\paragraph{Comment 1: the model.} A silicon nitride ribbon under high tensile stress spans a length $L$ between clamps. A thin metal coat on its lower face is held at voltage $V$ to a fixed electrode, across a vacuum gap $g$. Let $x$ run from midspan and let $w(x)$ be the deflection towards the electrode. The premises are a constant tension per width $T$, small slopes, no bending stiffness, and the parallel-plate pressure of the local gap. With $u=w/g$ and $s=x/L$, the force balance is
\begin{equation}
\frac{d^2u}{ds^2}=-\frac{\lambda}{(1-u)^2},\qquad
\lambda=\frac{\varepsilon_0V^2L^2}{2Tg^3},\qquad u(\pm\tfrac12)=0 .
\label{eq:ode}
\end{equation}
Pull-in is the largest $V$ for which a static solution with $u<1$ exists.

\paragraph{Comment 2: why the maximum sits at midspan.} For $V>0$ the right side of \eqref{eq:ode} is negative, so $u$ is strictly concave and has one maximum. Reflection about that point leaves the equation unchanged, so $u$ is symmetric about it. Equal end values then place it at $s=0$. Write $m=u(0)=w_{\max}/g$.

\paragraph{Comment 3: the first integral and the load curve.} Multiply \eqref{eq:ode} by $du/ds$ and integrate from midspan, where the slope vanishes:
\begin{equation}
\left(\frac{du}{ds}\right)^2
=2\lambda\left[\frac1{1-m}-\frac1{1-u}\right]
=\frac{2\lambda\,(m-u)}{(1-m)(1-u)} .
\end{equation}
Separating variables over half the span gives
\begin{equation}
\frac12=\sqrt{\frac{1-m}{2\lambda}}\;J(m),\qquad
J(m)=\int_0^m\sqrt{\frac{1-u}{m-u}}\,du .
\end{equation}
The substitution $u=m-t^2$ removes the endpoint singularity:
\begin{equation}
J=2\int_0^{\sqrt m}\!\sqrt{1-m+t^2}\,dt
=\sqrt m+(1-m)\,\mathrm{artanh}\sqrt m .
\end{equation}
Hence every equilibrium obeys
\begin{equation}
\lambda(m)=2(1-m)\left[\sqrt m+(1-m)\,\mathrm{artanh}\sqrt m\right]^2,
\qquad 0<m<1 .
\label{eq:curve}
\end{equation}

\paragraph{Comment 4: a WRONG attempt at pull-in.} The following argument is wrong, and so is its answer. ``A rigid plate on a linear spring pulls in after a third of the gap. The ribbon is also drawn to a flat electrode, so at pull-in
\begin{equation}
m=\tfrac13 \qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Relation \eqref{eq:curve} then gives $\lambda=1.377$.'' Take $L=200\,\mu$m, $g=1\,\mu$m and an assumed tension $T=100$ N/m for the model ribbon. The attempt reports a pull-in voltage of 27.89 V, which is wrong.

\paragraph{Comment 5: the symptom.} Put $m=\tfrac38$ into \eqref{eq:curve}. The same ribbon has an equilibrium there at 28.10 V, above the alleged pull-in voltage. This contradicts the definition in Comment 1.

\paragraph{Comment 6: the faulty line.} The fault is \eqref{eq:slip}; relation \eqref{eq:curve} stands. To see which load would produce one third, integrate \eqref{eq:ode} twice from midspan to the clamp:
\begin{equation}
m=\lambda\int_0^{1/2}\frac{\tfrac12-s}{[1-u(s)]^2}\,ds .
\end{equation}
If the midspan pressure acted on the whole span, $u(s)$ in the integrand would be replaced by $m$. The result would be $\lambda=8m(1-m)^2$, whose derivative $8(1-m)(1-3m)$ vanishes at $m=\tfrac13$. In the ribbon $u(s)<m$ away from midspan, so the pressure there is lower and the same $m$ requires a larger $\lambda$. The plate's condition therefore belongs to a different load curve.

\paragraph{Comment 7: the mended derivation.} Pull-in is the maximum of \eqref{eq:curve}. Since $dJ/dm=1/\sqrt m-\mathrm{artanh}\sqrt m$, with $q=\sqrt m$,
\begin{equation}
\frac{d\lambda}{dm}=2(1-m)J\left[\frac2q-\frac q{1-q^2}-3\,\mathrm{artanh}\,q\right].
\end{equation}
The factor before the bracket is positive. Each term in the bracket decreases strictly with $q$, and their sum falls from $+\infty$ to $-\infty$ on $0<q<1$. It therefore has a single zero, where $\lambda$ passes from rising to falling. This is the global maximum:
\begin{equation}
m_{\mathrm{PI}}=0.388,\qquad
\lambda_{\mathrm{PI}}=1.400,\qquad
V_{\mathrm{PI}}=\sqrt{\frac{2\lambda_{\mathrm{PI}}Tg^3}{\varepsilon_0L^2}} .
\end{equation}

\paragraph{Comment 8: the size of the error.} For the model ribbon, $V_{\mathrm{PI}}=28.12$ V. The wrong attempt is low by 0.23 V, or 0.82\%. The centre deflection at pull-in is 388 nm instead of 333 nm, so the attempt understates it by 14\%. Both percentages are independent of $L$, $g$ and $T$, because these enter the two voltages, and likewise the two deflections, through a common factor. The voltage error is the smaller one because $\lambda(m)$ is stationary at pull-in: a shift in $m$ changes $\lambda$ there first at second order.

The ribbon's load curve peaks at a larger midspan deflection than the curve for uniform midspan pressure. Plotted against $m$ are $\lambda(m)$ from \eqref{eq:curve} and the load $8m(1-m)^2$ from Comment 6, neither of which contains a further parameter; the vertical lines mark $m=\tfrac13$ and $m_{\mathrm{PI}}$. At $m=\tfrac13$ the ribbon's curve is still rising, but its value of 1.377 is already close to the maximum of 1.400.

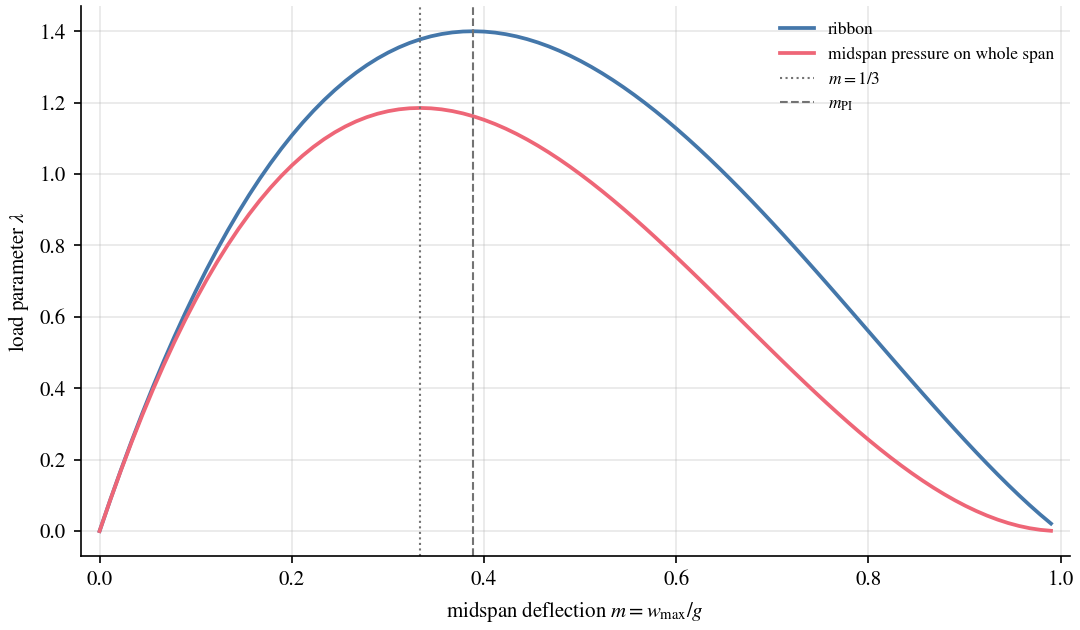

